Iterative Boltzmann inversion recovers a pair potential by repeated correction from the pair distribution. Near the solution, each step of size $\alpha$ multiplies the error in a mode of eigenvalue $\lambda$ by $1-\alpha\lambda$. For two step sizes $\alpha<\alpha'$ and $\lambda>0$,

$$(1-\alpha\lambda)^2-(1-\alpha'\lambda)^2=\lambda(\alpha'-\alpha)\,[2-(\alpha+\alpha')\lambda].$$

So the larger step wins exactly when $\lambda<2/(\alpha+\alpha')$. The markers are the nine non-constant modes of 10 particles on a 20-site ring, from exact enumeration.

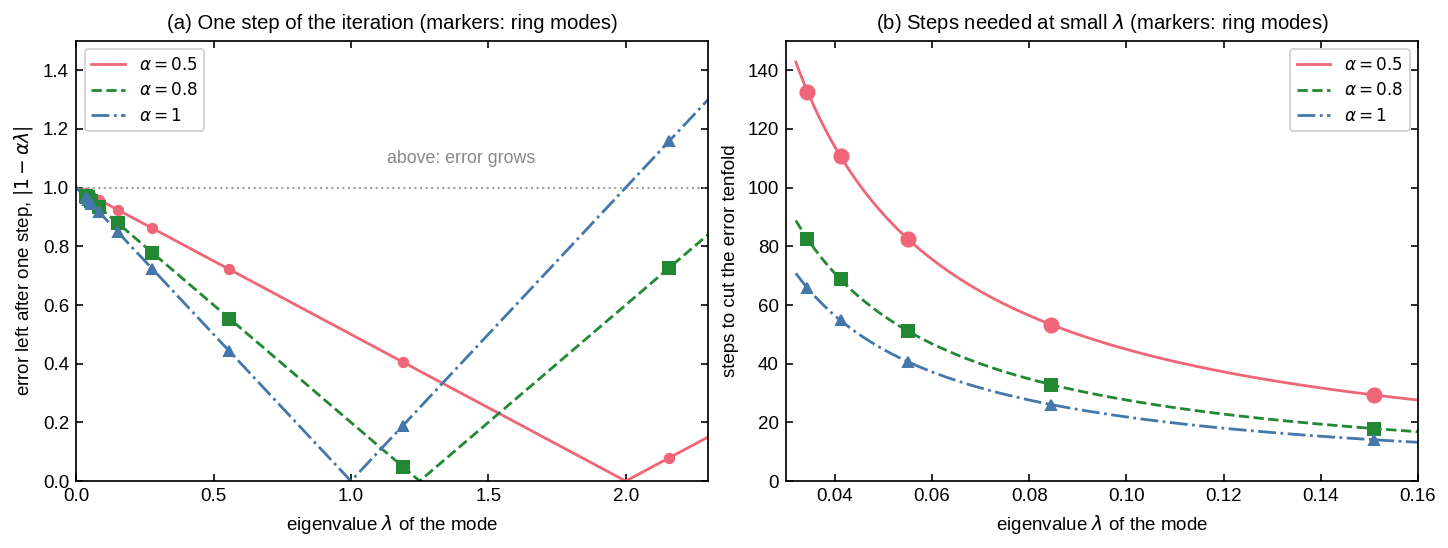

The rule puts the handovers at $2/1.8\approx1.11$ (blue to green) and $2/1.3\approx1.54$ (green to salmon). Both match crossings on the lower edge of the curves in (a). Count the modes between them: that is all $\alpha=0.8$ wins.

One $\alpha$ must serve every mode, however. The rightmost blue triangle in (a) rules out $\alpha=1$. For the other two, the softest mode sets the pace. At small $\lambda$ the steps per tenfold reduction are about $\ln10/(\alpha\lambda)$, so $\alpha=0.5$ should need $0.8/0.5=1.6$ times as many as $\alpha=0.8$. The leftmost circle and square in (b) confirm that ratio. So $\alpha=0.8$, the best choice for just one mode of the nine, is the first of the three to cut the error tenfold in all of them.